# Secular equation and interlacing for a rank-one perturbation

## Problem 1. The resolvent

**Lecturer.** A separable pseudopotential with one projector gives the one-electron Hamiltonian

$$H=H_{\rm loc}+E\,|\chi\rangle\langle\chi|,\qquad \langle\chi|\chi\rangle=1 .$$

The strength $E$ is a real, non-zero energy. The local part $H_{\rm loc}$ is self-adjoint and has a complete orthonormal set of eigenstates $|n\rangle$, with levels $e_0\le e_1\le\dots$ that tend to infinity. The weights $w_n=|\langle n|\chi\rangle|^2$ therefore sum to 1. Our sign convention for the resolvents is $G_0(z)=(z-H_{\rm loc})^{-1}$ and $G(z)=(z-H)^{-1}$, and we define

$$F(z)=\langle\chi|G_0(z)|\chi\rangle=\sum_n\frac{w_n}{z-e_n}. \tag{1}$$

Express $G$ through $G_0$ for non-real $z$.

### Solution

**Student.** I multiply $z-H_{\rm loc}=(z-H)+E|\chi\rangle\langle\chi|$ by $G_0$ on the left and by $G$ on the right, and get

$$G=G_0+E\,G_0|\chi\rangle\langle\chi|G .$$

But the unknown stands on both sides, and iteration gives a geometric series in $EF$ that diverges for $|EF|\ge 1$.

**Lecturer.** Close the equation instead of iterating it. Applying $\langle\chi|$ from the left gives $\langle\chi|G=\langle\chi|G_0+EF\,\langle\chi|G$, so $\langle\chi|G=\langle\chi|G_0/(1-EF)$. Put this back into your equation:

$$G=G_0+G_0|\chi\rangle\,\frac{E}{1-EF(z)}\,\langle\chi|G_0 . \tag{2}$$

**Student.** You divided by $1-EF$, which might vanish.

**Lecturer.** Equation (1) gives $\operatorname{Im}F=-\operatorname{Im}z\,\sum_n w_n/|z-e_n|^2$, which is non-zero off the real axis. Since $E$ is real, the denominator cannot vanish there, and (2) holds at any strength. Moreover, $G_0$ is compact because $e_n\to\infty$, and $G$ differs from it by an operator of rank one. So $G$ is compact too, and $H$ has discrete levels and a complete set of eigenstates.

## Problem 2. The secular equation

**Lecturer.** Find all levels $\varepsilon$ of $H$ and their eigenstates.

### Solution

**Student.** The eigenvalue equation reads

$$(\varepsilon-H_{\rm loc})|\psi\rangle=E\,|\chi\rangle\langle\chi|\psi\rangle . \tag{3}$$

Suppose that $\varepsilon$ differs from every $e_n$. Then $\langle\chi|\psi\rangle\ne0$, since otherwise (3) would make $\varepsilon$ a level of $H_{\rm loc}$. I apply $G_0(\varepsilon)$, project on $\langle\chi|$ and cancel $\langle\chi|\psi\rangle$:

$$\frac1E=F(\varepsilon)=\sum_n\frac{|\langle n|\chi\rangle|^2}{\varepsilon-e_n}. \tag{4}$$

**Lecturer.** That is the secular equation, and its roots are the zeros of the denominator in (2). Conversely, each root is a level, because $(\varepsilon-H)G_0(\varepsilon)|\chi\rangle=[1-EF(\varepsilon)]\,|\chi\rangle$. The squared norm of $G_0(\varepsilon)|\chi\rangle$ is $\sum_n w_n/(\varepsilon-e_n)^2=-F'(\varepsilon)$. The normalised state, unique up to a phase, is therefore

$$|\psi\rangle=\frac{G_0(\varepsilon)|\chi\rangle}{\sqrt{-F'(\varepsilon)}} . \tag{5}$$

**Student.** This cannot be the whole spectrum. A local eigenstate orthogonal to $\chi$ is an eigenstate of $H$ with unchanged energy, yet it drops out of (4).

**Lecturer.** Call such states uncoupled. In each eigenspace of $H_{\rm loc}$ on which $\chi$ has a non-zero projection, choose one basis vector along that projection and the others orthogonal to it. The others are then uncoupled, as is every eigenspace on which the projection vanishes. The remaining basis vectors span the *coupled space*, which contains $\chi$ and is invariant under $H$. From now on $n$ numbers these vectors, so that $e_0<e_1<\dots$ and every $w_n>0$.

**Student.** A level of $H$ in the coupled space could still coincide with some $e_n$.

**Lecturer.** Set $\varepsilon=e_n$ in (3) and project on $\langle n|$, which gives $0=E\langle n|\chi\rangle\langle\chi|\psi\rangle$. This forces $\langle\chi|\psi\rangle=0$, and then (3) makes $\psi$ proportional to $|n\rangle$, contradicting $w_n>0$. The spectrum thus consists of the roots of (4) and the unchanged uncoupled levels.

## Problem 3. Interlacing

**Lecturer.** Locate the roots $\varepsilon_0<\varepsilon_1<\dots$ of (4) relative to the $e_n$ without computing them.

### Solution

**Student.** Since $F'<0$, the function $F$ decreases strictly between its poles. It tends to $+\infty$ just above $e_n$ and to $-\infty$ just below $e_{n+1}$. Each gap therefore holds one root, whatever the sign of $E$. But then I see no difference between attraction and repulsion.

**Lecturer.** The difference lies below $e_0$. There $F$ is negative and falls from $0$ at $\varepsilon\to-\infty$ to $-\infty$ at $e_0$, so this interval holds one root for $E<0$ and none for $E>0$. If the coupled levels are finite in number, $F$ falls from $+\infty$ to $0$ above the highest one, which gives one root for $E>0$ and none for $E<0$. Counting from the bottom yields

$$\begin{aligned} e_n&<\varepsilon_n<e_{n+1} &&(E>0),\\ e_{n-1}&<\varepsilon_n<e_n &&(E<0), \end{aligned} \tag{6}$$

where $e_{-1}=-\infty$ and a missing upper neighbour counts as $+\infty$.

**Student.** Surely a large enough $E$ drives $\varepsilon_n$ all the way up to $e_{n+1}$.

**Lecturer.** It stops short. Let $\mu_n$ be the single zero of $F$ between $e_n$ and $e_{n+1}$. A root in this gap lies below $\mu_n$ when $1/E>0$ and above it when $1/E<0$. As $1/E$ tends to zero,

$$\varepsilon_n\to\mu_n\quad(E\to+\infty),\qquad \varepsilon_{n+1}\to\mu_n\quad(E\to-\infty). \tag{7}$$

**Student.** And the uncoupled levels, which may lie anywhere in these gaps, do not spoil the ordering?

**Lecturer.** Let $N(\varepsilon)$ and $N_0(\varepsilon)$ count the levels of $H$ and $H_{\rm loc}$ that do not exceed $\varepsilon$. In the coupled space, (6) gives $N_0-1\le N\le N_0$ for $E>0$ and $N_0\le N\le N_0+1$ for $E<0$. The uncoupled levels add the same number to both counts, so these inequalities hold for the full spectra. If for this one statement $n$ numbers all levels in ascending order, with multiplicity, they become

$$\begin{aligned} e_n&\le\varepsilon_n\le e_{n+1} &&(E>0),\\ e_{n-1}&\le\varepsilon_n\le e_n &&(E<0). \end{aligned} \tag{8}$$

## Problem 4. How fast a level moves

**Lecturer.** Find $d\varepsilon_n/dE$ at fixed $\chi$ and $H_{\rm loc}$, and bound the lowest coupled level.

### Solution

**Student.** Near $e_n$ the sum (4) is dominated by its $n$th term, so $\varepsilon_n=e_n+Ew_n+O(E^2)$. Why is the slope not simply $w_n$?

**Lecturer.** That is its limit for $E\to0$. At finite $E$, differentiating (4) gives $-1/E^2=F'(\varepsilon_n)\,d\varepsilon_n/dE$. From (5) and (4) we also have $|\langle\chi|\psi_n\rangle|^2=F^2/(-F')=1/(-E^2F')$. Hence

$$\frac{d\varepsilon_n}{dE}=|\langle\chi|\psi_n\rangle|^2=\left[E^2\sum_k\frac{w_k}{(\varepsilon_n-e_k)^2}\right]^{-1}. \tag{9}$$

The slope is the weight of the projector in the perturbed state, and every coupled level rises with $E$.

**Student.** For $E<0$, however, (6) puts no floor under $\varepsilon_0$.

**Lecturer.** Equation (9) supplies one. The $\psi_n$ are complete in the coupled space, so the slopes sum to 1. They are positive and may be integrated term by term from $0$ to $E$:

$$\sum_n(\varepsilon_n-e_n)=E . \tag{10}$$

All shifts have the sign of $E$, so none exceeds $|E|$ in magnitude. The variational principle with the trial state $|0\rangle$ gives $\varepsilon_0\le e_0+Ew_0$ for either sign. Together,

$$e_0+E\le\varepsilon_0\le e_0+Ew_0\qquad(E<0). \tag{11}$$

## Problem 5. Fitting a level, and ghosts

**Lecturer.** Suppose that there are at least two coupled levels. We want the lowest coupled level of $H$ at a reference energy $\varepsilon_{\rm ref}$, different from every $e_n$ and $\mu_n$. A coupled level that appears below $\varepsilon_{\rm ref}$ is called a ghost. Choose $E$, and decide when there is a ghost.

### Solution

**Student.** Equation (4) fixes the strength,

$$E=\frac{1}{F(\varepsilon_{\rm ref})}. \tag{12}$$

That makes $\varepsilon_{\rm ref}$ a level, so what can go wrong?

**Lecturer.** Equation (12) does not say which level it is. The sign of $F$ and the interlacing (6) decide that:

| Position of $\varepsilon_{\rm ref}$ | Sign of $E$ | Outcome |
|---|---|---|
| below $e_0$ | negative | $\varepsilon_{\rm ref}=\varepsilon_0$, no ghost |
| between $e_0$ and $\mu_0$ | positive | $\varepsilon_{\rm ref}=\varepsilon_0$, no ghost |
| between $\mu_0$ and $e_1$ | negative | $\varepsilon_{\rm ref}=\varepsilon_1$, one ghost below $e_0$ |
| above $e_1$ | either | at least one ghost, since $(e_0,e_1)$ holds a root |

The fit is free of ghosts precisely when $\varepsilon_{\rm ref}<\mu_0$. Equivalently, a ghost is present when $E>0$ and $\varepsilon_{\rm ref}>e_1$, or when $E<0$ and $\varepsilon_{\rm ref}>e_0$.

## Problem 6. A harmonic-well pseudo-atom

**Lecturer.** Model a Si pseudo-atom by four non-interacting valence electrons in the well

$$H_{\rm loc}=\frac{p^2}{2m_e}+\frac12m_e\omega^2r^2 ,$$

with the zero of energy at its bottom. The oscillator levels are $(2n+l+\tfrac32)\hbar\omega$, and the oscillator length is $b=\sqrt{\hbar/(m_e\omega)}$. Take a spin-independent $s$ projector of radius $\sigma$, with radial part

$$\chi(r)=\left[\frac{2}{\sigma^3\,\Gamma(3/2)}\right]^{1/2}e^{-r^2/2\sigma^2},$$

normalised with the measure $r^2dr$. Find the weights and the secular equation.

### Solution

**Student.** The level $\tfrac72\hbar\omega$ holds one $s$ and five $d$ orbitals, whereas (6) requires distinct levels.

**Lecturer.** All orbitals with $l>0$ are orthogonal to $\chi$ through their angular parts, so they are uncoupled. That leaves the $s$ orbitals, with distinct levels $e_n=(2n+\tfrac32)\hbar\omega$ and radial functions

$$R_n(r)=\left[\frac{2\,n!}{b^3\,\Gamma(n+3/2)}\right]^{1/2}e^{-r^2/2b^2}L_n^{1/2}(r^2/b^2),$$

where $L_n^{1/2}$ is a generalised Laguerre polynomial. Put $u=r^2/b^2$ and $\lambda=(1+b^2/\sigma^2)/2$, and use the Laplace transform

$$\int_0^\infty u^{1/2}e^{-\lambda u}L_n^{1/2}(u)\,du=\frac{\Gamma(n+3/2)}{n!}\,\frac{(\lambda-1)^n}{\lambda^{n+3/2}} .$$

**Student.** With $r^2dr=\tfrac12b^3u^{1/2}du$, the overlap becomes

$$\langle n|\chi\rangle=\left(\frac{b}{\sigma\lambda}\right)^{3/2}\left[\frac{\Gamma(n+3/2)}{n!\,\Gamma(3/2)}\right]^{1/2}\left(\frac{\lambda-1}{\lambda}\right)^n .$$

I define $q=(1-1/\lambda)^2$, for which $(b/\sigma\lambda)^2=1-q$. Squaring the overlap gives

$$w_n=(1-q)^{3/2}\,\frac{\Gamma(n+3/2)}{n!\,\Gamma(3/2)}\,q^n,\qquad q=\left(\frac{b^2-\sigma^2}{b^2+\sigma^2}\right)^2 . \tag{13}$$

**Lecturer.** The binomial series for $(1-q)^{-3/2}$ confirms that these weights sum to 1. For $\sigma\ne b$ all of them are positive, so every $s$ level is coupled. With $x=\varepsilon/\hbar\omega$, the secular equation is

$$\frac{\hbar\omega}{E}=\sum_{n=0}^\infty\frac{w_n}{x-2n-3/2}. \tag{14}$$

**Student.** To evaluate this I have to cut off the sum, and that changes the equation.

**Lecturer.** The change can be bounded. The ratio $w_{n+1}/w_n=q\,(n+\tfrac32)/(n+1)$ is at most $3q/2$. For $q<2/3$, stopping at $n=29$ therefore omits a total weight of at most $\delta=w_{30}/(1-3q/2)$. At any $\varepsilon<e_{30}$, this changes $F$ by at most $\delta/(e_{30}-\varepsilon)$.

## Problem 7. The levels of the model

**Lecturer.** Take the assumed parameters $\hbar\omega$ = 8 eV, $\sigma$ = 0.5 Å and $|E|$ = 10 eV, so that all numbers below belong to the model. Compute the three lowest $s$ levels for both signs of $E$. Then find the strength at which the lowest $s$ level reaches the lowest $p$ level.

### Solution

**Student.** The parameters give $b$ = 0.976 Å and $q$ = 0.341, and the omitted weight is at most $\delta$ = 6.8 × 10⁻¹⁴. I solve (14) in the brackets (6) and (11), take the slopes from (9), and find the $\mu_n$ as zeros of the same sum. With energies in eV:

| $n$ | $w_n$ | $\varepsilon_n$ for $E<0$ | $e_n$ | $\varepsilon_n$ for $E>0$ | $\mu_n$ | $d\varepsilon_n/dE$ for $E>0$ |
|---|---|---|---|---|---|---|
| 0 | 0.535 | 5.60 | 12.00 | 16.15 | 22.06 | 0.302 |
| 1 | 0.274 | 25.90 | 28.00 | 31.27 | 40.82 | 0.360 |
| 2 | 0.117 | 43.11 | 44.00 | 45.61 | 58.31 | 0.214 |

The levels interlace. Yet for $E>0$ my first-order formula puts the lowest one at 17.35 eV, above the tabulated value.

**Lecturer.** Your value $e_0+Ew_0$ is the variational upper bound of Problem 4. It keeps the initial slope 0.535, whereas the true slope has dropped to 0.302 at this strength.

The lowest $p$ level is uncoupled and stays at $e_p=\tfrac52\hbar\omega$ = 20.00 eV, which lies below $\mu_0$. By (12), the lowest $s$ level reaches it at $E_c=1/F(e_p)$ = 38.3 eV. The second $s$ level lies above $\mu_0$ for either sign of $E$, and hence above $e_p$. With two electrons per orbital, the ground configuration of the model is therefore $s^2p^2$ for $E<E_c$ and $p^4$ for $E>E_c$.

The strength $E$ runs through both signs in the plot, which shows the two lowest $s$ levels and the $p$ level at fixed $\hbar\omega$ = 8 eV and $\sigma$ = 0.5 Å. Both $s$ levels rise with $E$, but $\mu_0$ = 22.06 eV separates them: $\varepsilon_0$ approaches it from below under strong repulsion, and $\varepsilon_1$ from above under strong attraction. On its way to this ceiling, $\varepsilon_0$ crosses the flat $p$ level at $E_c$.

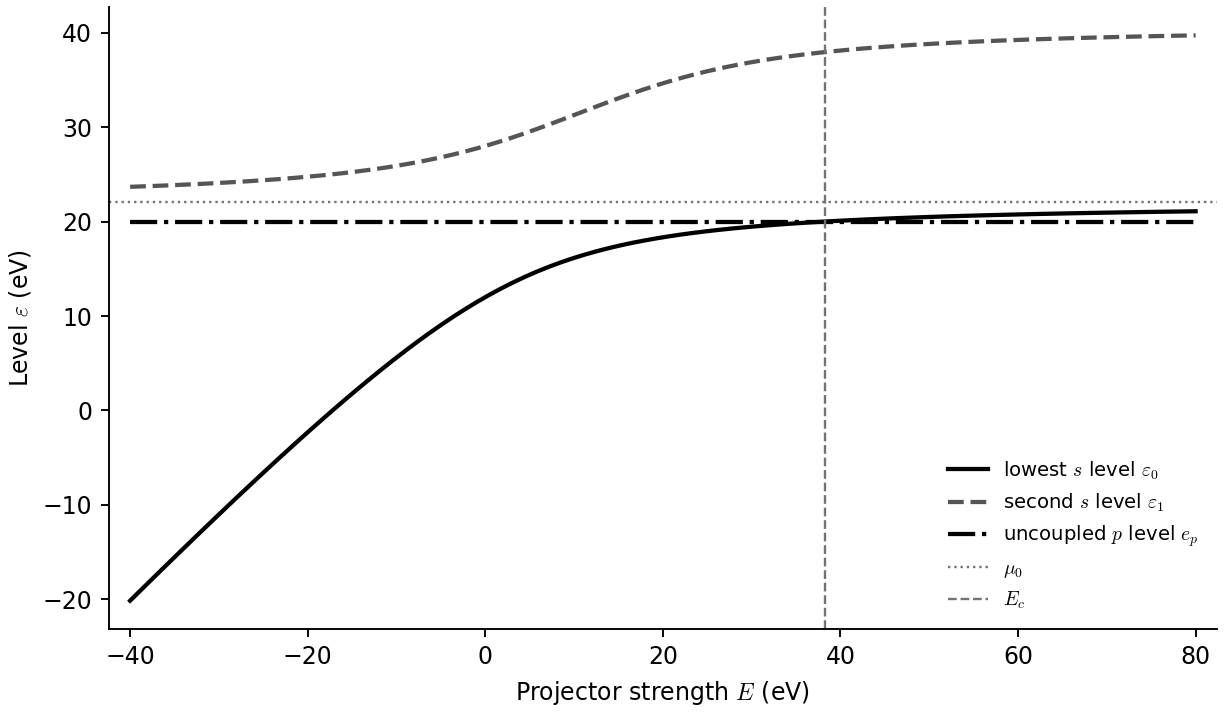

**Student.** Then for $E>E_c$ the $s$ level has overtaken the next level of $H_{\rm loc}$, and interlacing fails.

**Lecturer.** The strict form (6) concerns the coupled space, which contains no $p$ orbital. For the full spectrum use (8), where the local orbital levels, in units of $\hbar\omega$, begin $\tfrac32,\tfrac52,\tfrac52,\tfrac52,\tfrac72$. After the crossing, the three $p$ orbitals take places 0, 1 and 2, and the $s$ orbital takes place 3. For that place (8) demands $\tfrac52\le x\le\tfrac72$, which holds because $\varepsilon_0<\mu_0<\tfrac72\hbar\omega$.

## Problem 8. A ghost in the pseudo-atom

**Lecturer.** Keep the well and try to put the lowest $s$ level at an assumed reference energy $\varepsilon_{\rm ref}$ = 24 eV. Use first the projector of Problem 7 and then a wider one, with an assumed radius of 0.7 Å.

### Solution

**Student.** The target lies between $e_0$ and $e_1$, so (6) allows a repulsive projector to reach it. But with the first projector (12) gives $E$ = −31.8 eV, which is attractive. How can an attraction raise a level?

**Lecturer.** It has lowered the second level instead. The target exceeds $\mu_0$ = 22.06 eV, which by (7) is the ceiling of the lowest $s$ level for this projector. Your fit has pulled $\varepsilon_1$ down from $e_1$ to $\varepsilon_{\rm ref}$. By (11), a ghost lies between -19.76 eV and -4.98 eV, and solving (14) places it at -12.59 eV.

**Student.** Then no choice of $E$ removes the ghost while keeping the fit, because $\mu_0$ does not depend on $E$.

**Lecturer.** It does depend on the weights, and through them on $\sigma$. For the wider projector, (13) gives $q$ = 0.103, and the first zero of $F$ moves up to $\mu_0$ = 25.83 eV, above the target. Equation (12) now gives the repulsive strength $E$ = 26.9 eV. Since $E>0$ and $e_0<\varepsilon_{\rm ref}<e_1$, the interlacing (6) identifies $\varepsilon_{\rm ref}$ as the lowest $s$ level, and the model has no ghost.